\paragraph{Wrong from the start: equal sources of equal sign.}
The first noise margin obtained below is wrong, because its two noise sources do not push toward the same upset. The setting is an infinite chain of alternating NAND and NOR gates on a supply $V_{DD}=1.2$~V. Spare NAND inputs are tied to $V_{DD}$ and spare NOR inputs to ground, so each gate inverts. The gates are static, draw no input current, and follow for every real input $z$ the model curves
\begin{equation}
f_i(z)=\frac{V_{DD}}{2}\left[1-\tanh\frac{z-V_i}{w}\right],
\label{eq:gate}
\end{equation}
with $i=1$ for the NAND and $i=2$ for the NOR. The values $V_1=0.65$~V, $V_2=0.50$~V and $w=0.10$~V are assumed, and all numerical results belong to this model. The peak gain is $A=V_{DD}/(2w)=6.0$.

\paragraph{Beside ``the chain behaves as a loop''.}
Let $x_k$ be the NOR output that drives the $k$th NAND, and $y_k$ the output of that NAND. Series sources add $e_1$ to each NAND input and $e_2$ to each NOR input:
\begin{equation}
y_k=f_1(x_k+e_1),\qquad x_{k+1}=G(x_k)=f_2\bigl(f_1(x_k+e_1)+e_2\bigr).
\label{eq:map}
\end{equation}
A fixed point of $G$ is a static solution of the same two gates cross-coupled. We call it stable if the loop gain $G'=f_1'f_2'$, which is positive, is below one, since small deviations then shrink along the chain.

Written in terms of $y$, the loop gain is $w^{-2}y(V_{DD}-y)/\cosh^2[(y+e_2-V_2)/w]$, whose logarithm is strictly concave. Hence $G'=1$ at most twice, and by Rolle's theorem $G$ has at most three fixed points. Without noise there are three, $x_L<x_M<x_H$, with the unstable one at $x_M=0.669$~V. Noise-free gates carry levels above $x_M$ to $x_H$ and levels below it to $x_L$. The margin of the high state is therefore defined as the largest $n$ for which no offsets of magnitude up to $n$ bring a chain started at $x_H$ below $x_M$.

\paragraph{The attempt (wrong).}
Give both sources the same value,
\begin{equation}
e_1=e_2=n\qquad\text{(wrong)},
\label{eq:wrong}
\end{equation}
and raise $n$ until the solution that starts at $x_H$ merges with the unstable one. A merger is a double root of $G(x)=x$, so $f_1'(u)f_2'(v)=1$, where $u=x+e_1$ and $v=y+e_2$ are the gate inputs. For the curves \eqref{eq:gate} this condition and the two loop equations read
\begin{equation}
\cosh\frac{u-V_1}{w}\,\cosh\frac{v-V_2}{w}=A,\qquad
e_1=u-f_2(v),\qquad e_2=v-f_1(u).
\label{eq:fold}
\end{equation}
On the branch $u>V_1$, where the NAND output is low, the first equation gives $u$ in terms of $v$. Then \eqref{eq:wrong} is one equation for $v$, with the root $v=0.543$~V, and
\begin{equation}
n_{\mathrm w}=0.533\ \mathrm{V}\qquad\text{(wrong as a margin)}.
\label{eq:nw}
\end{equation}
The attempt concludes that the high state survives any offsets up to $n_{\mathrm w}$.

\paragraph{The symptom.}
Switch off the NAND source. With $e_1=0$, equations \eqref{eq:fold} put the merger at $e_2=0.438$~V, which is less than $n_{\mathrm w}$. Two sources would thus be tolerated better than one, although $e_1=0$ is among the offsets that a margin has to cover.

Moreover, the ``high'' level at the merger \eqref{eq:nw} is $f_2(v)=0.355$~V, already below $x_M$. The NAND still reads it as high because its own source lifts the input to $u=0.889$~V. Checking the loop gain cannot reveal the slip, since it equals one at a merger for either choice of polarities.

\paragraph{The faulty line.}
The fault is in \eqref{eq:wrong}. Differentiating \eqref{eq:map} gives
\begin{equation}
\frac{\partial G}{\partial e_1}=f_1'f_2'>0,\qquad
\frac{\partial G}{\partial e_2}=f_2'<0.
\label{eq:signs}
\end{equation}
The first offset passes through two inversions and the second through one, so offsets of equal sign oppose each other. To lower $x$ with both, the high input must be pulled down and the low input pushed up:
\begin{equation}
e_1=-n,\qquad e_2=+n,\qquad F_n(x)=f_2\bigl(f_1(x-n)+n\bigr).
\label{eq:right}
\end{equation}
Because $G$ also increases with $x$, induction on $k$ shows that any offsets bounded by $n$, even if they vary from gate to gate, leave $x_k$ at or above the sequence that $F_n$ generates from the same start. Thus \eqref{eq:right} is the worst case.

\paragraph{Mended, beside ``two solutions merge''.}
The premises for this comment and the next are smooth, bounded curves with negative slopes, and three simple noise-free fixed points of which the middle one is unstable. Define
\begin{equation}
D(n)=\max_{x_M\le x\le x_H}\bigl[F_n(x)-x\bigr].
\label{eq:D}
\end{equation}
Then $D(0)>0$, and by \eqref{eq:signs} the continuous function $D$ falls strictly with $n$. At $n=x_H-x_M$ it is negative, because $F_n(x)<F_0(x-n)\le x_M$ throughout the interval. So $D$ has a single zero $n_*$.

For $n>0$ the bracket in \eqref{eq:D} is negative at both ends of the interval. For $0<n<n_*$ it therefore vanishes on each side of its maximum. The chain descends from $x_H$ to the largest of these fixed points and cannot pass it, since $F_n$ is increasing. For $n>n_*$ each pair of gates lowers the level by at least $|D(n)|$ until it is below $x_M$. Hence $n_*$ is the margin. At $n_*$ the maximum is interior and has the value zero:
\begin{equation}
F_{n_*}(x_*)=x_*,\qquad
f_1'(x_*-n_*)\,f_2'(y_*+n_*)=1,
\label{eq:gain}
\end{equation}
where $y_*=f_1(x_*-n_*)$. If the maximum is reached at a single point, the two solutions merge there. This holds in the model, because two maxima and the minimum between them would need $G'=1$ three times.

\paragraph{Mended, beside ``the largest square''.}
In the $(x,y)$ plane the noise-free curves $y=f_1(x)$ and $x=f_2(y)$ enclose the two lobes of the butterfly. The attacked lobe is the set with $x_M\le x\le x_H$, $y\ge f_1(x)$ and $x\le f_2(y)$. Take a square with edges parallel to the axes, side $s>0$ and lower left corner $(u,b)$, lying within this range of $x$. Since both curves fall, it fits precisely when its lower left and upper right corners do:
\begin{equation}
b\ge f_1(u),\qquad u+s\le f_2(b+s).
\label{eq:corners}
\end{equation}
Lowering $b$ eases the second condition, so set $b=f_1(u)$. With $x=u+s$ that condition becomes $x\le F_s(x)$. A square that fits therefore implies $D(s)\ge0$.

Conversely, let $x\le F_s(x)$ at some point of the interval. Then $F_0(x-s)>F_s(x)\ge x_M$, so $u=x-s>x_M$, and the square with corner $(u,f_1(u))$ fits. The sides that fit are thus those with $D(s)\ge0$, and
\begin{equation}
s_{\max}=n_*.
\label{eq:result}
\end{equation}
The largest square touches the curves at $(x_*-n_*,y_*)$ and $(x_*,y_*+n_*)$. Their slopes $dy/dx$ there are $f_1'$ and $1/f_2'$, so \eqref{eq:gain} says that the two tangents are parallel. Under \eqref{eq:wrong} the points on the curves are instead $(x+n,y)$ and $(x,y+n)$. They span the falling diagonal of a square, whereas \eqref{eq:corners} constrains the rising one.

\paragraph{The size of the error.}
Solving \eqref{eq:fold} with $e_1=-e_2$ on the branch $u>V_1$ gives $u=0.817$~V, $v=0.358$~V and
\begin{equation}
n_*=s_{\max}=0.317\ \mathrm{V}.
\end{equation}
The slopes are $f_1'=-0.797$ and $f_2'=-1.25$: their product is one, although neither equals $-1$.

The low state is attacked by $e_1=+n$, $e_2=-n$. The same argument with the inequalities reversed, and \eqref{eq:fold} on the branch $u<V_1$, give $0.467$~V for the square in the other lobe. A chain that must carry either logic value has the smaller of the two margins, which is $n_*$.

The wrong value $n_{\mathrm w}=0.533$~V exceeds the sides of both squares. It overstates the margin by $0.216$~V, or $68$\,\%. At $n=0.35$~V, which the attempt declares safe, the adverse polarities \eqref{eq:right} take the level from $x_H=1.20$~V through $1.11$~V and $0.83$~V to $0$~V, so the logic value is lost after three NAND--NOR pairs.

The offset $e_2$ at which the high solution merges with the unstable one rises with $e_1$ across the plot, so a positive NAND offset protects the high state instead of attacking it. The curve follows from \eqref{eq:fold} on the branch $u>V_1$, with $V_{DD}=1.2$~V, $V_1=0.65$~V, $V_2=0.50$~V and $w=0.10$~V held fixed, and the high solution exists only below it. The left arm of $e_2=|e_1|$, with the adverse polarities, meets the curve already at $n_*=0.317$~V, whereas the right arm, with equal signs, reaches it only at $n_{\mathrm w}=0.533$~V.

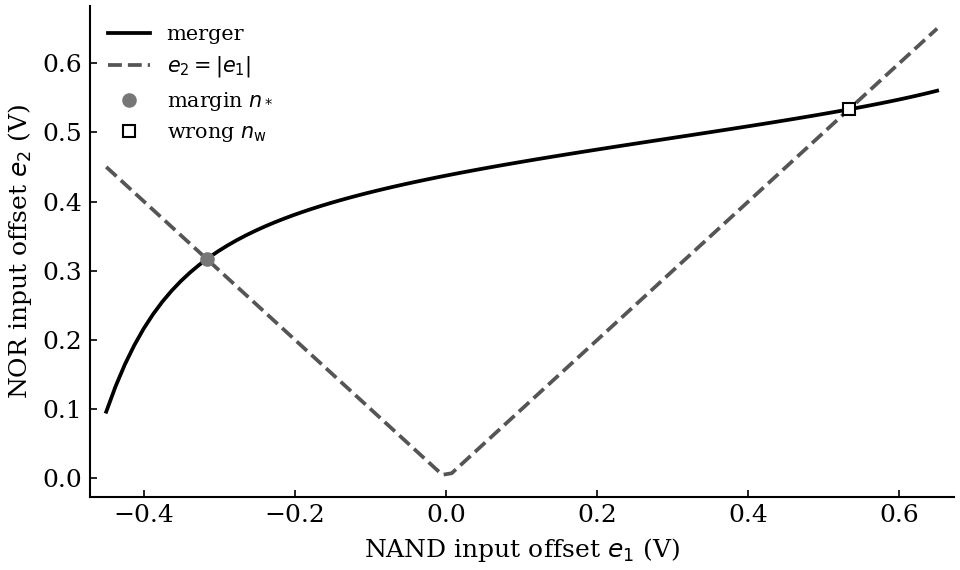

